## Two dichroic plates inferred from their Wigner rotation

**Model.** Light crosses two dichroic crystal plates at normal incidence. They are assumed to be linear diattenuators without retardance, depolarization or multiple reflections. Their high-transmission axes lie at azimuths $0$ (first plate) and $\varphi$, with $0<\varphi<\pi/2$. Their principal intensity transmittances have the unknown ratios $e^{2a}$ and $e^{2b}$, with $a,b>0$. Without scalar factors, the Jones matrices in the linear basis are $B(a,0)$ and $B(b,\theta)$, where $\theta=2\varphi$ and, in terms of Pauli matrices,

$$B(b,\theta)=\cosh\frac b2+(\sigma_z\cos\theta+\sigma_x\sin\theta)\sinh\frac b2 .$$

Acting on the coherency matrix $\rho=(S_0+\mathbf S\cdot\boldsymbol\sigma)/2$ as $\rho\to B\rho B^\dagger$, this Hermitian matrix of unit determinant boosts the Stokes four-vector with rapidity $b$.

**Data.** A linear input polarization is turned to find the extreme transmitted intensities, which define $D=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. At the maximum, the output azimuth exceeds the input azimuth by $\psi$. The readings, made for this exercise and with independent standard errors, are $D$ = 0.964 ± 0.001, $\psi$ = 14.2° ± 0.1° and $\varphi$ = 40.0° ± 0.1°. Find $a$ and $b$.

**Composition.** The product is real with unit determinant, so its polar decomposition is a boost of rapidity $c$ followed by a Wigner rotation through $\varepsilon$:

$$B(b,\theta)B(a,0)=e^{-i\varepsilon\sigma_y/2}B(c,\eta).$$

Comparing coefficients of the identity and of $\sigma_y$ gives

$$e^{i\varepsilon/2}\cosh\frac c2=\cosh\frac a2\cosh\frac b2+e^{i\theta}\sinh\frac a2\sinh\frac b2. \tag{1}$$

Its modulus and phase yield

$$\cosh c=\cosh a\cosh b\,(1+\tanh a\tanh b\cos\theta),$$

$$\tan\frac\varepsilon2=\frac{\sin\theta}{\cos\theta+\coth(a/2)\coth(b/2)}.$$

The rotation preserves intensity, so the maximum occurs for input along the axis of $B(c,\eta)$, at azimuth $\eta/2$. This polarization emerges turned by $\varepsilon/2$. Hence $D=\tanh c$ and $\psi=\varepsilon/2$.

**Inversion.** Put $u=(a+b)/2$, $v=(a-b)/2$ and $\chi=\varphi-\psi$. Solving the real and imaginary parts of (1) for the two hyperbolic products, then adding and subtracting, gives

$$\cosh u=\cosh\frac c2\,\frac{\cos\chi}{\cos\varphi},\qquad \cosh v=\cosh\frac c2\,\frac{\sin\chi}{\sin\varphi}. \tag{2}$$

The sign of $v$ is undetermined: these data do not tell which plate is stronger. Choosing $a\ge b$, we find $c$ = 2.000, $u$ = 1.202 and $v$ = 0.298.

The hyperbolic velocity triangle has sides $a,b,c$ and angle $\pi-\theta$ between $a$ and $b$. By Napier's analogy its other two angles have a sum $\Sigma$ with $\tan(\Sigma/2)=\tan\varphi\,\cosh v/\cosh u$, which equals $\tan\chi$ by (2). At curvature $-1$ its area is the angle defect, $\theta-\Sigma=\varepsilon$. The reading $\psi$ thus measures an area of 0.496.

**Errors.** Logarithmic differentiation of (2), with angles in radians and $dc=dD/(1-D^2)$, gives

$$\tanh u\,du=k\,dD+\tan\chi\,d\psi+(\tan\varphi-\tan\chi)\,d\varphi,$$

$$\tanh v\,dv=k\,dD-\cot\chi\,d\psi+(\cot\chi-\cot\varphi)\,d\varphi,$$

where $k=\tanh(c/2)/[2(1-D^2)]$. Raising each reading by one standard error produces these first-order shifts:

| Reading | $da=du+dv$ | $db=du-dv$ |
|---|---|---|
| $D$ | 0.0251 | -0.0122 |
| $\psi$ | -0.0115 | 0.0135 |
| $\varphi$ | 0.0060 | -0.0045 |

Independent shifts add in quadrature, so

$a$ = 1.500 ± 0.028 and $b$ = 0.904 ± 0.019.

The transmittance ratios are 20.1 ± 1.1 and 6.10 ± 0.23.

The standard errors of $u$ and $v$ are $s_u$ = 0.0066 and $s_v$ = 0.023, so the sum of the rapidities is better determined than their difference. The covariance of $a$ and $b$, $s_u^2-s_v^2$, is therefore negative, with correlation coefficient −0.92. Since $s_v\propto\coth v$ diverges for equal plates, the linearization presupposes $s_v\ll v$; here $s_v/v$ = 0.077.

Compared with their mean $u$, the rapidities $a$ and $b$ depend strongly on the reading $\psi$, as the plot of the solution of (2) at fixed $D$ = 0.964 and $\varphi$ = 40.0° shows. They start from $a=c$ and $b=0$ at $\psi=0$ and meet with vertical tangents at $\psi$ = 15.4°, where the plates are equal and $v=0$. At the measured 14.2° the two branches are already steep and slope in opposite directions, so an error in $\psi$ moves $a$ and $b$ oppositely while hardly changing $u$.

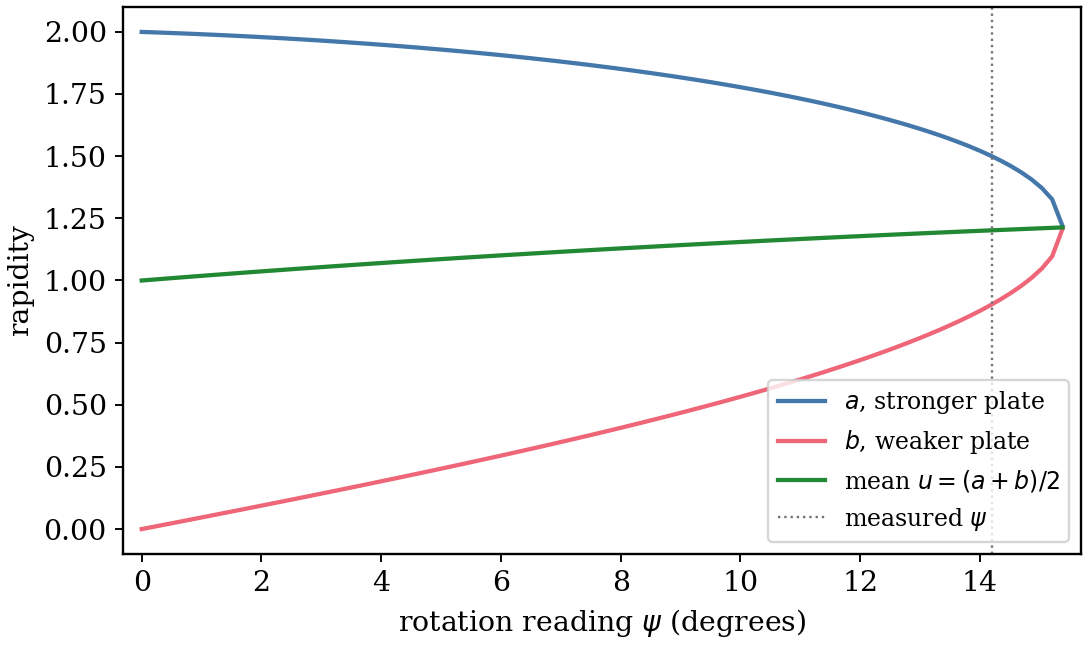

